# Does stannane that leaves the collector stay away?

The threshold I am examining comes from a tin balance on a Ru-capped collector. Let $G$ be the flux of H atoms onto the surface and $\Phi$ the flux of depositing tin, both per unit area and time. I define $h$ as the fraction of H atoms incident on tin that leave the surface bound in stannane, SnH$_4$. Each stannane molecule carries four H atoms and one tin atom, so a tin-covered surface emits tin at the rate

$$R_0=\frac{hG}{4}.$$

If every emitted molecule is lost for good, a film gains $\Phi-R_0$ tin atoms per unit area and time. The threshold is then $\Phi=R_0$. With $h$ = 10⁻⁵ and $G$ = 10²² m⁻² s⁻¹, it lies at 2.500 × 10¹⁶ m⁻² s⁻¹.

The assumption I want to drop is "lost for good". It enters at the moment I use the emission rate $R_0$ as the net removal rate. A stannane molecule that hits the collector again and decomposes there puts its tin back.

## The model with return

I keep $h$, $G$ and $\Phi$ uniform and constant, and add these premises:

- Stannane has a uniform density $n$ in a volume $V$ in front of the collector, with a Maxwell distribution at temperature $T$.
- A gas flow removes it at the volumetric rate $S$, that is, $Sn$ molecules per unit time.
- The collector, of area $A$, is the one surface where stannane decomposes. Each hit does so with probability $s$, the same on Ru and on tin.
- Decomposition leaves the tin atom behind. The released hydrogen leaves without etching.

For molecular mass $m$, the one-sided Maxwell flux onto the wall is

$$\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mu^2/2k_BT}\,n\,du=\frac{n\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

The redeposition flux is therefore $D=s\,n\bar v/4$. On a tin-covered collector, the stationary gas balance reads

$$AR_0=Sn+\frac{sA\,n\bar v}{4}.$$

I abbreviate

$$N=\frac{A}{S}\,\frac{\bar v}{4}.$$

This is the ratio of wall hits to removals by the flow, so for $s=0$ it is the mean number of returns per molecule. Solving for $n$ gives

$$D=R_0\,\frac{sN}{1+sN}.$$

The film now gains $\Phi+D-R_0$, which is

$$g=\Phi-\frac{R_0}{1+sN}.$$

Setting $g=0$ gives the corrected threshold and its expansion for $sN<1$:

$$\Phi_c=\frac{R_0}{1+sN}=R_0\left(1-sN+s^2N^2-\dots\right).$$

The first correction is $-sN\,R_0$. Relative to $R_0$, its size is the decomposition probability per hit times the mean number of hits without decomposition.

I can check this by following one molecule. Its next event is a wall hit with probability $q=N/(1+N)$, and removal by the flow with probability $1-q$. It escapes for good if it survives $k$ hits and is then removed, for any $k\ge 0$:

$$\sum_{k=0}^{\infty}(1-q)\,[q(1-s)]^k=\frac{1-q}{1-q(1-s)}=\frac{1}{1+sN}.$$

This is the same factor, obtained without the density $n$.

## Does the surface stay clean below the new threshold?

So far I have balanced a surface that is already covered. For a surface that starts bare, let $\theta$ be the fraction covered by tin, up to one layer of $\sigma$ atoms per unit area, and let the emission rate be $R_0\theta$. With tin per unit area $t=\sigma\theta$ on the surface and $w=nV/A$ in the gas,

$$\dot t=\Phi-at+bw,\qquad \dot w=at-(b+p)w,$$

where $a=R_0/\sigma$, $b=sNS/V$ and $p=S/V$. The stationary state has $w=\Phi/p$, so the flow carries away exactly what is deposited. Since $b/p=sN$, the coverage is

$$\theta_*=\frac{\Phi\,(1+sN)}{R_0}.$$

The rate matrix has trace $-(a+b+p)$ and determinant $ap$. Its discriminant, $(a-b-p)^2+4ab$, is positive. Both eigenvalues are thus real and negative, and the state is stable.

From a bare surface and no stannane, the approach is monotonic. The derivatives $(\dot t,\dot w)$ start at $(\Phi,0)$, and the positive off-diagonal rates keep them from becoming negative. For $\Phi<\Phi_c$ the coverage therefore never exceeds $\theta_*<1$, and no film forms. For $\Phi>\Phi_c$ the layer closes, and the film growth rate tends to $g$.

So "clean" means "without a growing film". A tin coverage $\theta_*$ remains for any $\Phi$ with $0<\Phi<\Phi_c$.

## Size of the correction here

The setting fixes $h$ and $G$ but not the return of stannane, so I need a model chamber. I assume a collector area of 0.4 m², a gas temperature of 300 K, a removal rate $S$ of 0.5 m³/s and a decomposition probability $s$ of 0.001. The molecular mass is 122.74 amu. The results below belong to this model.

The mean speed is 227 m/s, which gives $N$ = 45.5 and $sN$ = 0.0455. The thresholds are:

| Treatment of returning stannane | Threshold (m⁻² s⁻¹) |
|---|---|
| None returns, $R_0$ | 2.500 × 10¹⁶ |
| First correction, $R_0(1-sN)$ | 2.386 × 10¹⁶ |
| Full model, $R_0/(1+sN)$ | 2.391 × 10¹⁶ |

The first correction lowers the threshold by 4.55 percent, and the full model by 4.35 percent. The gap between them is $s^2N^2/(1+sN)$ of $R_0$, here 0.20 percent.

To see what this does near the threshold, I take a tin flux of 2.45 × 10¹⁶ m⁻² s⁻¹. It lies below $R_0$, so the uncorrected rule calls the surface clean. It also lies above $\Phi_c$, so the model with return gives a film that grows at 5.88 × 10¹⁴ m⁻² s⁻¹. For an assumed layer density $\sigma$ of 10¹⁹ m⁻², each further layer takes 1.70 × 10⁴ s once the gas is stationary.

The first correction, relative to $R_0$, has the size

$$sN=\frac{sA}{S}\sqrt{\frac{k_BT}{2\pi m}}.$$

Neither $h$ nor $G$ appears. At fixed $h$, $s$, $A$, $S$ and $T$, more atomic hydrogen raises $R_0$ and $\Phi_c$ by the same factor and leaves the relative loss unchanged. Doubling $S$ halves $sN$. The threshold drops to half of $R_0$ when $sN=1$, which in this chamber means $s$ = 0.0220.

How long can the first correction stand in for the full threshold as $s$ grows? I plot both against $s$, with $h$ = 10⁻⁵, $G$ = 10²² m⁻² s⁻¹, $A$ = 0.4 m², $S$ = 0.5 m³/s and $T$ = 300 K held fixed. The two nearly coincide at the assumed $s$, but then they separate, and the first correction reaches zero at $sN=1$, where the full threshold is still half of $R_0$.

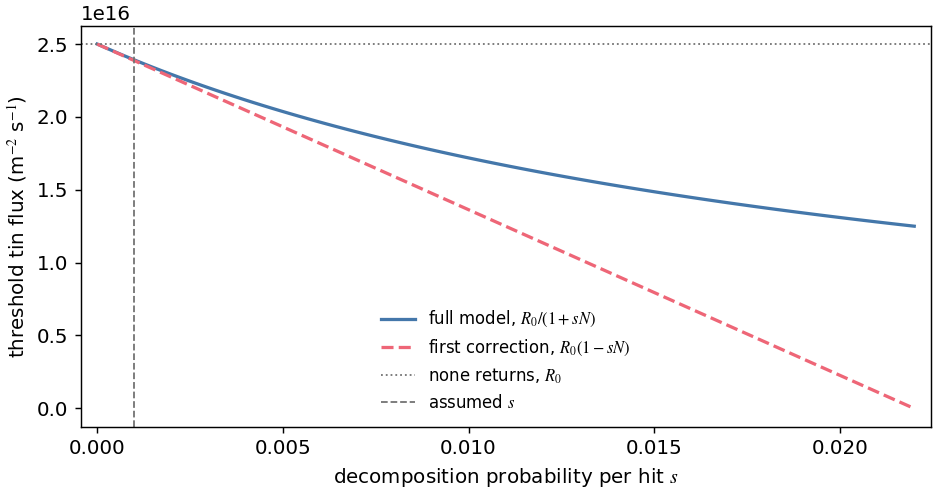

My corrected rule is therefore $\Phi<hG/[4(1+sN)]$, with film growth at the difference above it. The original threshold returns for $sN\to0$.